# Aluminium fraction of a relaxed AlGaN layer from two growth rates

## The problem

**Lecturer:** A thickness monitor follows a vapour-epitaxy run in which the film grows along the $c$ axis. With the gallium precursor and the nitrogen source flowing, GaN grows at $G_1 = 0.400$ nm/s. An aluminium precursor is then added at the same temperature, and relaxed $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{N}$ grows at $G_2 = 0.490$ nm/s. Here $x$ is the fraction of the group-III atoms that are aluminium, and the recipe aims at $x = 0.20$. The two readings have independent errors, each with the standard uncertainty $\sigma_G = 0.002$ nm/s.

Treat the film as a model wurtzite alloy whose end members have the following assumed lattice constants at the growth temperature. The compositions that we calculate are results for this model.

| End member | $a$ (nm), assumed | $c$ (nm), assumed |
|---|---|---|
| GaN, index G | 0.320 | 0.520 |
| AlN, index A | 0.310 | 0.500 |

Adopt four premises.

1. Each layer grows steadily and is flat, dense and uniform, with one atom on every group-III site.
2. Adding the aluminium precursor leaves the gallium incorporation flux unchanged.
3. Both layers are relaxed, so each has its stress-free lattice constants.
4. The volume per group-III atom varies linearly with $x$ between the end members.

There are six tasks.

- **(a)** Derive the relation between $x$, the two rates and the volumes per group-III atom.
- **(b)** Find $x$ and the two incorporation fluxes, and compare $x$ with the estimate $1 - G_1/G_2$.
- **(c)** Find the uncertainty of $x$ due to the readings, and its shift when the ratio of the end-member volumes changes by the fraction 0.01.
- **(d)** Repeat the determination with lattice constants, instead of volumes, linear in $x$. Do so for a relaxed layer and for one strained to fit the GaN, with the assumed ratio of elastic constants $\kappa = 2C_{13}/C_{33} = 0.5$.
- **(e)** Find $x$ if, contrary to premise 2, the gallium flux falls to an assumed fraction $f = 0.95$ of its former value.
- **(f)** Under the four premises, find the rate and the aluminium flux needed for $x_* = 0.30$.

## (a) From thickness to atoms

**Student:** The rate rises from $G_1$ to $G_2$, and the increase is due to aluminium. I would divide the increase by the total and write $x = 1 - G_1/G_2$. Why do I need lattice constants?

**Lecturer:** Your quotient compares thicknesses, whereas $x$ compares numbers of atoms. To convert one into the other, define $V$ as the volume of film per group-III atom, including the nitrogen atom that goes with it. Define the incorporation flux $J$ as the net number of group-III atoms that join the crystal per unit area and time.

In a time $\Delta t$ an area $A$ gains $JA\,\Delta t$ such atoms. By premise 1 they add the volume $VJA\,\Delta t$ as a flat slab of thickness $G\,\Delta t$. Equating this volume to $AG\,\Delta t$ gives

$$G = VJ. \tag{1}$$

With $V$ in nm³ and $J$ in $\mathrm{nm^{-2}\,s^{-1}}$, the product is in nm/s.

**Student:** But an atom may arrive and leave again, or never reach the surface. Shouldn't a sticking probability and a transport coefficient appear?

**Lecturer:** They are contained in $J$, which counts the atoms that stay. Equation (1) is a balance on the solid, so it needs no relation between $J$ and the gas flows.

Let $V_1$ be the volume per group-III atom in GaN and $V_2$ that in the alloy. In the first layer the gallium flux is the whole group-III flux, and I call it $J_1$. In the second layer the gallium flux is still $J_1$, by premise 2, and an aluminium flux $J_{\mathrm{Al}}$ joins it. Applying (1) to each layer,

$$J_1 = \frac{G_1}{V_1}, \qquad J_1 + J_{\mathrm{Al}} = \frac{G_2}{V_2}. \tag{2}$$

In steady growth the atoms are present in the layer in the ratio of their incorporation fluxes. The gallium fraction is therefore $1 - x = J_1/(J_1 + J_{\mathrm{Al}})$, and

$$x = 1 - \frac{G_1/V_1}{G_2/V_2}. \tag{3}$$

This result uses premises 1 and 2. It reduces to your estimate when $V_2 = V_1$.

**Student:** Then it is circular. $V_2$ belongs to the alloy, so I need the composition before I can calculate the composition.

**Lecturer:** Once $V_2(x)$ is specified, (3) is one equation for one unknown. Let $V_{\mathrm A}$ be the volume per aluminium atom in AlN. Premises 3 and 4 give

$$V_2 = (1-x)V_1 + xV_{\mathrm A}. \tag{4}$$

Introduce the two pure numbers

$$\rho = \frac{G_2}{G_1}, \qquad r = \frac{V_{\mathrm A}}{V_1}.$$

Equation (3) can be written as

$$\rho\,(1-x) = \frac{V_2(x)}{V_1}, \tag{5}$$

and (4) turns its right side into $1 - x + rx$. Collecting the terms in $x$ gives $\rho - 1 = x(\rho - 1 + r)$, so that

$$x = \frac{\rho - 1}{\rho - 1 + r}. \tag{6}$$

For every $\rho \ge 1$ this gives one composition with $0 \le x < 1$.

## (b) The numbers

**Student:** I still need the volumes. The hexagonal cell has a rhombic base of side $a$ and angle $60^\circ$, so its volume is $(\sqrt3/2)a^2c$. Is that $V$?

**Lecturer:** That wurtzite cell holds two group-III atoms, so $V$ is half of it, $V = (\sqrt3/4)a^2c$. For the two end members,

$$V_1 = \frac{\sqrt3}{4}\,(0.320\ \mathrm{nm})^2\,(0.520\ \mathrm{nm}) = 0.02306\ \mathrm{nm^3},$$

$$V_{\mathrm A} = \frac{\sqrt3}{4}\,(0.310\ \mathrm{nm})^2\,(0.500\ \mathrm{nm}) = 0.02081\ \mathrm{nm^3}.$$

Their ratio is $r = 0.9024$. The ratio of the rates is

$$\rho = \frac{0.490\ \mathrm{nm/s}}{0.400\ \mathrm{nm/s}} = 1.225,$$

and (6) gives

$$x = \frac{0.225}{0.225 + 0.9024} = 0.1996.$$

**Student:** The units cancelled before any atoms were counted. Can we get the same answer from the fluxes themselves?

**Lecturer:** Multiply (4) by the total flux $J_1 + J_{\mathrm{Al}}$. The left side becomes $G_2$. On the right, $1-x$ times the total flux is $J_1$, and $x$ times the total flux is $J_{\mathrm{Al}}$. Hence

$$G_2 = V_1J_1 + V_{\mathrm A}J_{\mathrm{Al}} = G_1 + V_{\mathrm A}J_{\mathrm{Al}}. \tag{7}$$

The two fluxes are then

$$J_1 = \frac{0.400\ \mathrm{nm/s}}{0.02306\ \mathrm{nm^3}} = 17.35\ \mathrm{nm^{-2}\,s^{-1}},$$

$$J_{\mathrm{Al}} = \frac{G_2 - G_1}{V_{\mathrm A}} = \frac{0.090\ \mathrm{nm/s}}{0.02081\ \mathrm{nm^3}} = 4.326\ \mathrm{nm^{-2}\,s^{-1}}.$$

Their sum is $21.67\ \mathrm{nm^{-2}\,s^{-1}}$, of which aluminium supplies the fraction 0.1996. At this composition (4) gives $V_2 = 0.02261\ \mathrm{nm^3}$, and $G_2/V_2$ reproduces the same total flux, as (2) requires.

**Student:** Equation (7) says that the extra rate is the rate at which AlN would grow from the aluminium flux. That was my argument, yet my estimate $x_0 = 1 - G_1/G_2$ comes out as 0.1837. What have I calculated?

**Lecturer:** You have calculated the share of the volume that (4) assigns to AlN. From (7) and (2),

$$x_0 = \frac{V_{\mathrm A}J_{\mathrm{Al}}}{G_2} = x\,\frac{V_{\mathrm A}}{V_2}.$$

In the model an aluminium atom brings less volume than a gallium atom, so its share of the volume is smaller than its share of the atoms.

**Student:** But $V_2$ is just 1.9 percent below $V_1$, and my estimate is 8.0 percent below $x$. How does the error grow?

**Lecturer:** The volume ratio multiplies the gallium fraction. Equation (5) reads $1 - x = (1-x_0)V_2/V_1$, and therefore

$$x - x_0 = (1-x_0)\left(1 - \frac{V_2}{V_1}\right) = \frac{(1-r)\,x}{\rho}.$$

The last step uses $1 - x_0 = 1/\rho$ and $1 - V_2/V_1 = (1-r)x$. The absolute error is 0.0159 in both fractions, and you are dividing it by the smaller one. The relative error of your estimate is $(1-r)/\rho$. As $x$ goes to zero, $\rho$ goes to one and this error tends to $1 - r$, or 9.8 percent, so diluting the alloy does not remove it.

## (c) Uncertainty

**Student:** The numerator of (6) is a difference of two similar readings. Perhaps the noise is larger than the correction we have just made.

**Lecturer:** We can compare them by propagating the errors to first order. Differentiate (6) and use $1 - x = r/(\rho - 1 + r)$:

$$\frac{\partial x}{\partial\rho} = \frac{r}{(\rho - 1 + r)^2} = \frac{(1-x)^2}{r} = 0.710. \tag{8}$$

For independent errors, the relative uncertainties of the two rates add in quadrature in their quotient:

$$\frac{\sigma_\rho}{\rho} = \sqrt{\left(\frac{\sigma_G}{G_1}\right)^2 + \left(\frac{\sigma_G}{G_2}\right)^2} = 0.645\ \text{percent}.$$

Thus $\sigma_\rho = 0.0079$, and

$$\sigma_x = \frac{(1-x)^2}{r}\,\sigma_\rho = 0.0056.$$

The volume correction is 2.8 times this standard uncertainty. The result $x = 0.200 \pm 0.006$ agrees with the intended 0.20 within one standard uncertainty.

**Student:** Suppose the monitor is miscalibrated, so that both rates are too high. Those errors are not independent.

**Lecturer:** A factor common to both rates cancels in $\rho$ and leaves $x$ unchanged. If the monitor multiplies the GaN rate by $k_1$ and the alloy rate by a different factor $k_2$, it reports $\rho\,k_2/k_1$. By (8), the composition is then shifted by $\rho\,(1-x)^2(k_2/k_1 - 1)/r$ to first order, and this shift is not included in $\sigma_x$.

**Student:** And the lattice constants were assumed. How strongly does the answer depend on them?

**Lecturer:** They enter (6) through $r$, so a factor common to both volumes also cancels. For a change in the ratio itself,

$$\frac{\partial x}{\partial r} = -\frac{\rho - 1}{(\rho - 1 + r)^2} = -\frac{x(1-x)}{r}.$$

An increase $\delta r/r = 0.01$ lowers $x$ by 0.0016 to first order, which is less than $\sigma_x$.

## (d) The volume law and the strain

**Student:** I object to premise 4. Vegard's law makes $a$ and $c$ linear in $x$, and then $a^2c$ is a cubic. Your linear volume is a different assumption.

**Lecturer:** It is, and (5) accepts either, because (5) was derived without premise 4. Write

$$a(x) = a_{\mathrm G}(1 - \alpha x), \qquad c(x) = c_{\mathrm G}(1 - \gamma x),$$

with $\alpha = 1 - a_{\mathrm A}/a_{\mathrm G} = 0.03125$ and $\gamma = 1 - c_{\mathrm A}/c_{\mathrm G} = 0.03846$. Equation (5) becomes

$$\rho\,(1-x) = (1-\alpha x)^2(1-\gamma x). \tag{9}$$

**Student:** A cubic can have three real roots. Two rates might then fit several compositions.

**Lecturer:** Regard (9) as defining $\rho$ as a function of $x$ on $0 \le x < 1$. This function starts at one and grows without bound as $x$ approaches one. Its logarithmic derivative is

$$\frac{d\ln\rho}{dx} = \frac{1}{1-x} - \frac{2\alpha}{1-\alpha x} - \frac{\gamma}{1-\gamma x} \ge \frac{1 - 2\alpha - \gamma}{1-x}.$$

The inequality holds because $\alpha$ and $\gamma$ lie between zero and one, so that neither $1-\alpha x$ nor $1-\gamma x$ is smaller than $1-x$. Since $2\alpha + \gamma = 0.101$ is less than one, the function rises throughout the interval, and each $\rho \ge 1$ belongs to one composition.

Solving (9) numerically for our readings gives $x = 0.2001$. This differs from the result of (6) by 0.0005, less than a tenth of $\sigma_x$.

**Student:** If the volume law matters so little here, why insist that the layer is relaxed?

**Lecturer:** Strain changes the volume per atom at a fixed composition. Suppose the alloy takes the in-plane lattice constant $a_{\mathrm G}$ of the relaxed GaN beneath it. Its strain in both in-plane directions, counted positive in tension, is

$$\varepsilon_\parallel = \frac{a_{\mathrm G}}{a(x)} - 1 = \frac{\alpha x}{1 - \alpha x}.$$

The free surface carries no normal stress. In linear elasticity for a hexagonal crystal this condition reads $2C_{13}\varepsilon_\parallel + C_{33}\varepsilon_\perp = 0$, so the strain along $c$ is $\varepsilon_\perp = -\kappa\varepsilon_\parallel$. The volume per group-III atom is now $(\sqrt3/4)\,a_{\mathrm G}^2\,c(x)(1 - \kappa\varepsilon_\parallel)$, and (5) becomes

$$\rho\,(1-x) = (1-\gamma x)\left(1 - \frac{\kappa\alpha x}{1-\alpha x}\right). \tag{10}$$

Its root between zero and one is $x = 0.1922$. The stretched layer has more volume per atom than the relaxed one, so the same thickness contains fewer atoms and less aluminium is needed to explain it. The root lies 0.0079 below that of (9), which is more than $\sigma_x$. At the precision of these readings the strain state has to be part of the data.

## (e) The unchanged gallium flux

**Student:** Premise 2 is the one I trust least. Keeping the gallium flow constant does not prove that the gallium incorporation is constant. Suppose the new precursor diverts some gallium before it joins the crystal.

**Lecturer:** Return to the relaxed layer with the linear volume law, and let the gallium flux during alloy growth be $fJ_1$. Equation (7) is replaced by

$$G_2 = fG_1 + V_{\mathrm A}J_{\mathrm{Al}}.$$

The aluminium flux is then $(G_2 - fG_1)/V_{\mathrm A}$ and the gallium flux is $fG_1/V_1$. Dividing the aluminium flux by their sum gives

$$x_f = \frac{\rho - f}{\rho - f + rf}. \tag{11}$$

This is (6) with $\rho$ replaced by $\rho/f$. For $f = 0.95$ it gives $x_f = 0.2429$, higher than our answer by 0.0433, or 7.7 standard uncertainties. The layer contains less gallium than we supposed, and additional aluminium has to make up the missing thickness.

The rate ratio $\rho$ is varied in the figure, which shows the composition deduced from it under each assumption, with the end-member lattice constants, $\kappa = 0.5$ and $f = 0.95$ held fixed. The result (10) for the strained layer and your estimate $x_0$ lie below (6), by amounts that vanish at $\rho = 1$. The result (11) lies above (6) throughout, and it gives $x_f = 0.055$ even when the rate does not change at all.

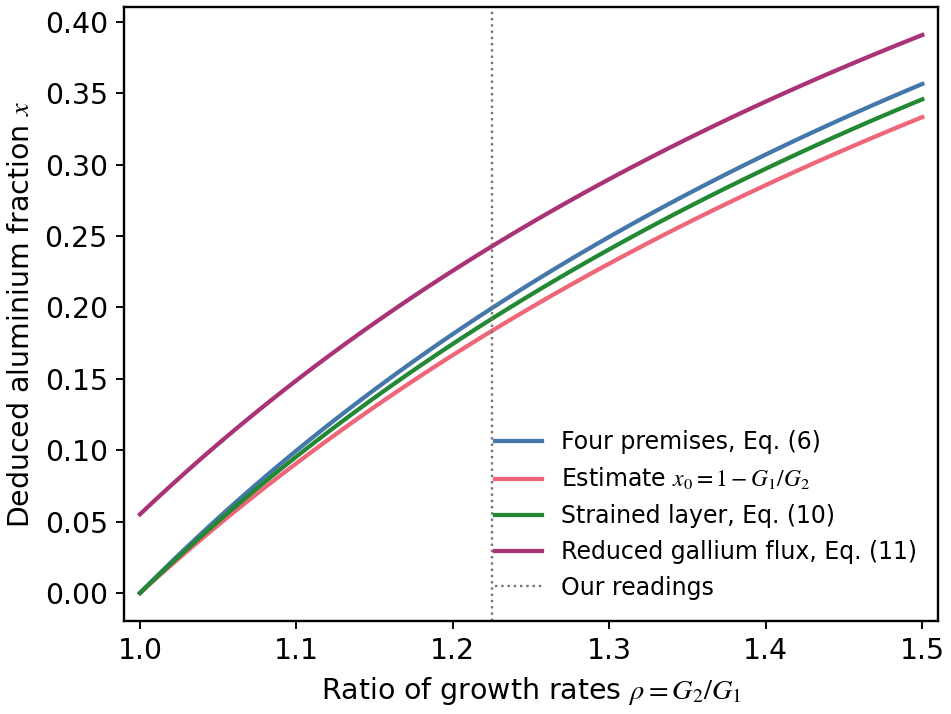

**Student:** How constant must the gallium flux be, then?

**Lecturer:** Since $f$ enters through $\rho/f$, a small relative loss of gallium flux acts like an equal relative increase of $\rho$. To first order, keeping the resulting shift below $\sigma_x$ requires

$$|1 - f| < \frac{\sigma_\rho}{\rho} = 0.65\ \text{percent}.$$

**Student:** I could test that with the same monitor. I would measure the rate at several aluminium flows. If the points lie on a straight line through $G_1$, the aluminium simply adds to the gallium.

**Lecturer:** A straight line does not prove it, as a counterexample shows. Let $q$ be the aluminium flow divided by its value in our run, with $0 \le q \le 1$. Suppose that both the aluminium flux and the loss of gallium are proportional to $q$. The two fluxes are then $q(G_2 - fG_1)/V_{\mathrm A}$ and $J_1[1 - (1-f)q]$. Multiplying each by its volume and adding,

$$G(q) = G_1\,[1 - (1-f)q] + q\,(G_2 - fG_1) = G_1 + q\,(G_2 - G_1).$$

The factor $f$ has dropped out. The same straight line results for different values of $f$, although (11) assigns them different compositions.

**Student:** So I need a measurement that is not a growth rate.

**Lecturer:** An independent determination of the composition, $x_{\mathrm{ind}}$, supplies the missing equation. Put it in place of $x_f$ in (11) and solve for $f$:

$$f = \frac{\rho\,(1 - x_{\mathrm{ind}})}{1 - x_{\mathrm{ind}} + r\,x_{\mathrm{ind}}}.$$

Given the other three premises, premise 2 holds for that run if this expression equals one.

## (f) Setting a new composition

**Student:** To go from 0.200 to 0.30, I would raise the aluminium flux by the ratio of the two fractions, a factor of 1.50.

**Lecturer:** That falls short, because the added aluminium also increases the total flux in the denominator of $x$. At a fixed gallium flux the quantity proportional to $J_{\mathrm{Al}}$ is $x/(1-x) = J_{\mathrm{Al}}/J_1$. The required flux is

$$J_{\mathrm{Al},*} = J_1\,\frac{x_*}{1-x_*} = 7.43\ \mathrm{nm^{-2}\,s^{-1}},$$

which is 1.72 times the present one. Inserting it in (7) gives the rate at which the monitor indicates the new composition:

$$G_* = G_1\left(1 + \frac{r\,x_*}{1-x_*}\right) = 0.555\ \mathrm{nm/s}.$$

**Student:** Does that require the aluminium incorporation to be proportional to the precursor flow?

**Lecturer:** It does not, because the flow appears in neither (6) nor (7). Under the four premises you adjust the flow until the rate reaches $G_*$. For the model alloy, with GaN growing at 0.400 nm/s, a rate of 0.555 nm/s means $x = 0.30$, and the present rate of 0.490 nm/s means $x = 0.200 \pm 0.006$.